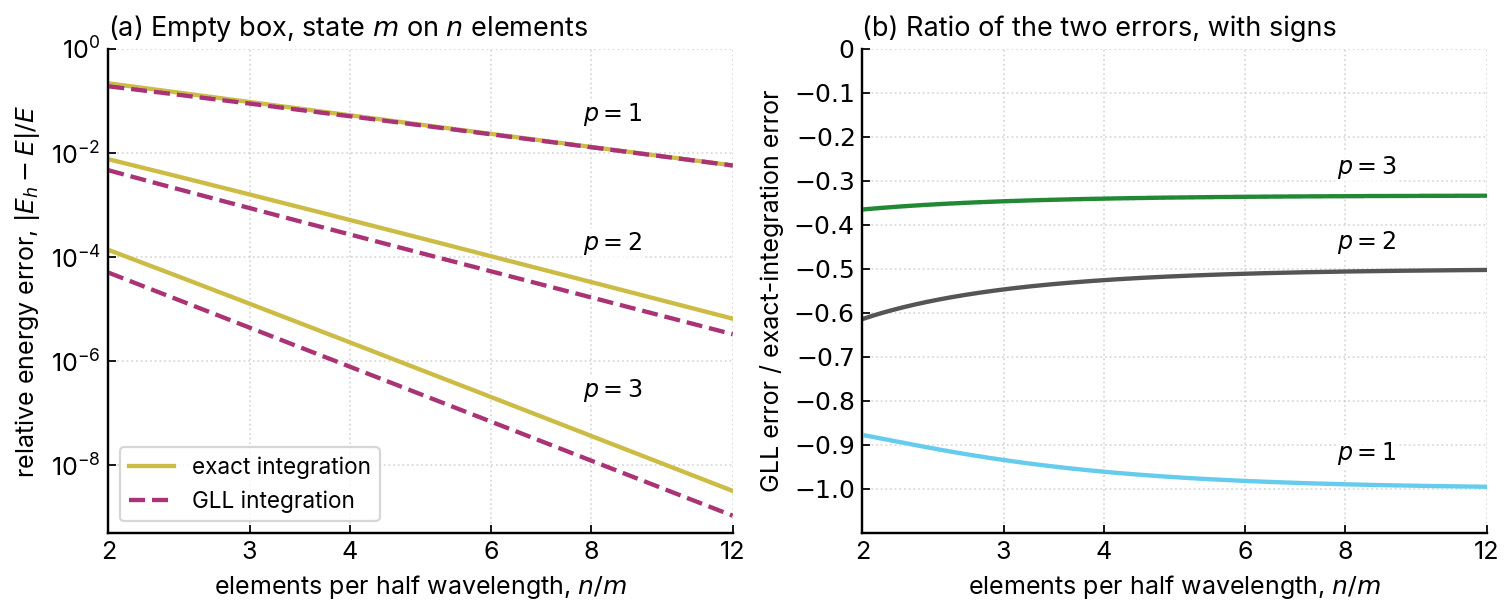

**Problem.** A particle in an empty box with hard walls is treated with finite elements: $n$ equal pieces, each carrying polynomials of degree $p$. The overlap integrals are done either exactly or by the Gauss-Lobatto-Legendre (GLL) rule, a weighted sum over the element's nodes. You have both energies for state $m=4$ on $n=24$ elements with $p=2$. Combine them into a better energy, and estimate its error.

**Step 1: the signs.** Exact integration is variational, so its energy lies above the true $E$. Every curve in panel (b) is negative, so the GLL energy lies below. The true value is bracketed, which panel (a) cannot show because it plots magnitudes.

**Step 2: the weights.** Let $e$ be the relative error with exact integration and $re$ the GLL error. Give the GLL energy the weight $w$ and the other energy $1-w$. The combined error is

$$e\,[(1-w)+wr],$$

which vanishes for $w=1/(1-r)$. For $r$, take the level at which the dark grey curve flattens on the right of panel (b). It gives $w=2/3$, so

$$E_{\rm mix}=\tfrac13E_{\rm exact\ int.}+\tfrac23E_{\rm GLL}.$$

**Step 3: what is left over.** Our mesh has $n/m=6$, where the grey curve is still slightly below its final level, at about $-0.51$. The bracket is then

$$\tfrac13-\tfrac23(0.51)\approx-0.007.$$

Multiply by $e$, read from the solid $p=2$ line in panel (a) at the same $n/m$. The combined energy is too low by a little under one part in a million. This is an order-of-magnitude estimate, since it rests on a small difference between readings.

**Step 4: the scaling.** Go from $n/m=3$ to $6$. The solid $p=2$ line drops by a factor of about 15, close to $2^4$. Over the same stretch, the grey curve's distance from its final level shrinks by roughly $4=2^2$. The leftover error is proportional to the product of the two, so it falls by about $2^6$. Two fourth-order energies from the same mesh have produced a sixth-order one.

**Your turn.** Take $p=3$, with state $m=5$ on $n=20$ elements. Find the weights from the green curve, then the remaining error.

*Check:* three parts GLL to one part exact integration; the relative error is about $-1\times10^{-8}$.

**Using the rule elsewhere.** The final levels follow $r=-1/p$, so the GLL weight is $p/(p+1)$. This carries over to a smooth potential whose odd derivatives vanish at both walls. A uniform field violates that condition, and for $p=2$ it shifts the final level, so these weights would no longer cancel the leading error.